# The exact current of a Scharfetter–Gummel chain

**The statement.** Electrons move along $x$ between $x_0=0$ and $x_N=L$. The nodes $x_0<x_1<\dots<x_N$ carry potentials $\psi_i$, measured in units of $kT/q$, and $\psi_h$ is the continuous function that joins them by straight lines. In the steady state, without generation or recombination and with constant $D$, every cell of the Scharfetter–Gummel chain carries the current density

$$J=qD\,\frac{n_N e^{-\psi_N}-n_0e^{-\psi_0}}{\displaystyle\int_0^L e^{-\psi_h(x)}\,dx}. \qquad (1)$$

This is also the current of the continuous drift-diffusion problem with potential $\psi_h$ and the same end densities.

**Conventions.** $q>0$ is the elementary charge, $\phi$ the electrostatic potential and $\psi=q\phi/kT$. $J$ is the conventional electron current density, positive along $+x$. Further, $h_i=x_{i+1}-x_i$, $\delta_i=\psi_{i+1}-\psi_i$, and
$$B(z)=\frac{z}{e^z-1},\qquad B(0)=1.$$

**Premises.** The temperature is uniform and the electrons are nondegenerate, so that the Einstein relation $\mu=qD/kT$ holds. The electron affinity and the effective density of states do not depend on $x$, so the drift force is purely electrostatic. The end densities $n_0,n_N\ge 0$ and the nodal potentials are given.

---

### 1. At "$e^{-\psi}$": why the exponent is negative

The electron current is $J=q\mu nE+qD\,n'$ with $E=-\phi'=-(kT/q)\psi'$. The Einstein relation turns the drift term into $-qDn\psi'$, hence
$$J=qD\,(n'-n\psi').$$
By the product rule, $(ne^{-\psi})'=e^{-\psi}(n'-n\psi')$. Therefore
$$J=qD\,e^{\psi}u',\qquad u=ne^{-\psi}. \qquad (2)$$
The sign of the exponent is thus fixed by the negative charge of the electron. Zero current means constant $u$, that is $n\propto e^{\psi}$: electrons gather where the potential is high.

### 2. At "Scharfetter–Gummel": the integral hidden in the Bernoulli function

Within one cell take $J$ constant and $\psi=\psi_h$ linear. Dividing (2) by $e^{\psi}$ and integrating over the cell gives
$$J\,R_i=qD\,(u_{i+1}-u_i),\qquad R_i=\int_{x_i}^{x_{i+1}}e^{-\psi_h}\,dx. \qquad (3)$$
With $s=(x-x_i)/h_i$,
$$R_i=h_ie^{-\psi_i}\int_0^1e^{-\delta_is}\,ds=h_ie^{-\psi_i}\,\frac{1-e^{-\delta_i}}{\delta_i}.$$
Now $B(-\delta)=\delta/(1-e^{-\delta})=e^{\delta}B(\delta)$, so the same integral has two forms:
$$R_i=\frac{h_ie^{-\psi_i}}{B(-\delta_i)}=\frac{h_ie^{-\psi_{i+1}}}{B(\delta_i)}. \qquad (4)$$
Insert the second form where $u_{i+1}$ stands and the first where $u_i$ stands. The exponentials cancel, and (3) becomes the Scharfetter–Gummel flux
$$J_{i+1/2}=\frac{qD}{h_i}\left[B(\delta_i)\,n_{i+1}-B(-\delta_i)\,n_i\right]. \qquad (5)$$
Equations (3) and (5) are the same equation in different variables. For $\delta_i\to0$ the integral tends to $h_ie^{-\psi_i}$ and (5) becomes the diffusion flux $qD(n_{i+1}-n_i)/h_i$, so a flat cell needs no separate treatment.

### 3. At "every cell carries": where the constant current comes from

In comment 2 the current was taken constant inside each cell. That the constants of different cells agree is a further step, and the discrete continuity equation supplies it. In the steady state $dJ/dx=qU$, where $U$ is the net recombination rate. Here $U=0$. Integration over the box around an interior node gives
$$J_{i+1/2}-J_{i-1/2}=0,\qquad i=1,\dots,N-1.$$
The box width has dropped out because the source is zero. These $N-1$ equations link all $N$ cells, so all fluxes equal one number $J$.

### 4. At the fraction: add resistances

With a common $J$, sum (3) over all cells:
$$J\sum_{i=0}^{N-1}R_i=qD\sum_{i=0}^{N-1}(u_{i+1}-u_i)=qD\,(u_N-u_0).$$
The right side telescopes: each interior $u_i$ enters once with each sign. On the left, the cell integrals join to $\int_0^Le^{-\psi_h}dx$. This is positive, so division is allowed, and (1) follows.

The order of operations matters. Summing (5) directly would not telescope, since the factors in front of a given $n_i$ generally differ between its two cells. The fluxes must first be multiplied by $R_i$. In circuit terms, $u$ plays the part of a voltage and $R_i/(qD)$ that of a resistance, with the resistances in series.

The same sum shows where constant $D$ enters. If cell $i$ had its own constant $D_i$, equation (3) would give
$$J\sum_i \frac{R_i}{D_i}=q(u_N-u_0),$$
and $D$ could no longer be taken out of the sum.

### 5. At "$\psi$": the zero of potential is free

Neither the numerator nor the denominator of (1) is independent of the zero of potential. Replace $\psi$ by $\psi+c$ at every point: both acquire the factor $e^{-c}$, which cancels. One may therefore set $\psi_0=0$.

### 6. At the missing densities: the chain has one solution

Equation (1) gives the current without the interior densities. They follow by stopping the sum at node $j$:
$$u_j=(1-\theta_j)u_0+\theta_ju_N,\qquad \theta_j=\frac{\sum_{i<j}R_i}{\sum_{i<N}R_i},\qquad n_j=e^{\psi_j}u_j. \qquad (6)$$
Conversely, the values (6) satisfy $u_{i+1}-u_i=(u_N-u_0)R_i/\sum_kR_k$. By (3) they give every cell the same flux, so they solve the chain. The derivation of (6) started from an arbitrary solution, so there is no other.

For an interior node $0<\theta_j<1$. Hence $n_j>0$ whenever at least one end density is positive, however large the potential steps are.

### 7. At "also the current of the continuous problem": what is exact

Solve the continuous problem with $\psi=\psi_h$. Its current is constant, and integrating (2) from $0$ to $x$ gives
$$u(x)=u_0+\frac{J}{qD}\int_0^xe^{-\psi_h(y)}\,dy.$$
The condition $u(L)=u_N$ yields (1), and setting $x=x_j$ yields (6). The chain therefore reproduces both the current and the nodal densities.

The kinks of $\psi_h$ do no harm. At a node, $n$ and $J$ are continuous while $\psi_h'$ may jump. By $J=qD(n'-n\psi')$, the slope $n'$ then jumps by $n$ times the jump of $\psi_h'$, and no current is lost.

A consequence for the mesh: inserting a node whose potential lies on the existing straight line leaves $\psi_h$, and hence $J$, unchanged.

### 8. At "$\psi_h$": the error for a curved potential

Let $\psi$ be a twice continuously differentiable potential with $|\psi''|\le M$. Let $\psi_h$ agree with it at the nodes, let $h$ be the largest cell width, and let $u_N\ne u_0$. The continuous current $J_\psi$ has the numerator of (1) and the denominator $\int_0^L e^{-\psi}dx$. Thus
$$\frac{J}{J_\psi}=\frac{\int_0^Le^{-\psi}\,dx}{\int_0^Le^{-\psi_h}\,dx}.$$
The error bound of linear interpolation is $|\psi-\psi_h|\le Mh^2/8$. It confines the ratio of the two integrands, and so that of the integrals:
$$e^{-Mh^2/8}\le\frac{J}{J_\psi}\le e^{Mh^2/8}.$$
If $\psi$ is convex, its chords lie on or above it. Then $\psi_h\ge\psi$ and $J/J_\psi\ge1$: the chain does not underestimate the magnitude of the current. For concave $\psi$ the inequality reverses.

### 9. At "given potentials": the place of Poisson's equation

Comments 2 to 4 use the nodal potentials but not their origin. Equation (1) therefore holds for a prescribed potential, for the potential held fixed while the continuity equation is solved, and for the potential of a self-consistent discrete solution. In the last case $\psi_i$ depends on the densities, and (1) is a relation that the solution satisfies rather than an explicit formula for the current.

### 10. In a silicon-germanium base: one mesh, one current

Consider a model silicon-germanium base of uniform composition with constant band parameters and a prescribed uniform electrostatic field. The emitter edge is at $x=0$, the collector edge at $x=L$. The temperature is 300 K. The assumed parameters are:

- base width $L$ = 100 nm
- potential rise from emitter to collector edge: 50 mV
- diffusion coefficient $D$ = 10 cm²/s
- electron density at the emitter edge: 10¹⁶ cm⁻³
- electron density at the collector edge: 10¹⁴ cm⁻³

Set $\psi_0=0$ and let $\Delta=\psi_N$, here 1.93. The potential is linear, so $\psi_h=\psi$ on every mesh and the error of comment 8 vanishes. The denominator of (1) is
$$\int_0^Le^{-\Delta x/L}\,dx=L\,\frac{1-e^{-\Delta}}{\Delta},$$
which is 44.2 nm. The numerator without the factor $qD$ is $n_Ne^{-\Delta}-n_0$, which is −9.99 × 10¹⁵ cm⁻³. Their quotient times $qD$ gives

$J$ = −3617 A/cm².

The minus sign means that the conventional current points to the emitter, so the electrons travel to the collector. With the same end densities and no field, the current density would be −1586 A/cm². The field multiplies it by 2.28.

Now solve the chain itself on three unequal cells. The two continuity equations for $n_1$ and $n_2$, built from (5), form a linear system. Its solution, and the flux (5) evaluated in each cell, are:

| Node | $x$ (nm) | $\psi$ | $n$ (cm⁻³) | Flux to the next node (A/cm²) |
|---|---|---|---|---|
| 0 | 0 | 0 | 10¹⁶ | −3620 |
| 1 | 20 | 0.387 | 9.21 × 10¹⁵ | −3620 |
| 2 | 50 | 0.967 | 7.27 × 10¹⁵ | −3620 |
| 3 | 100 | 1.93 | 10¹⁴ | – |

The three fluxes agree with one another and with the value from (1), although the cells differ in width. A single cell spanning the whole base gives this current too, because for $N=1$ equation (5) is already equation (1).

The position $x$ runs from the emitter edge to the collector edge in the plot of the electron density, with the temperature fixed at 300 K, the potential rise at 50 mV and the end densities at 10¹⁶ and 10¹⁴ cm⁻³. The two interior densities of the three-cell chain lie on the curve of the continuous solution, as comment 7 requires. Between the edges this curve runs above the straight line that the same end densities give without a field.

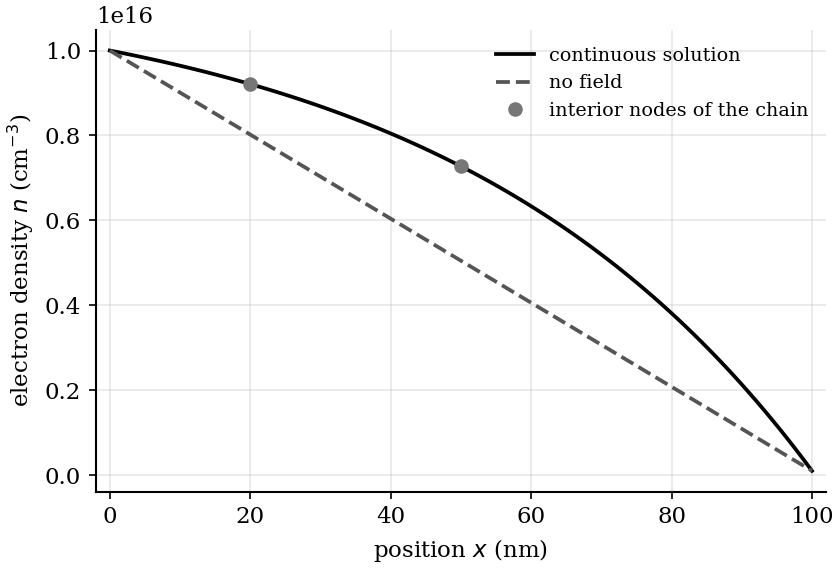

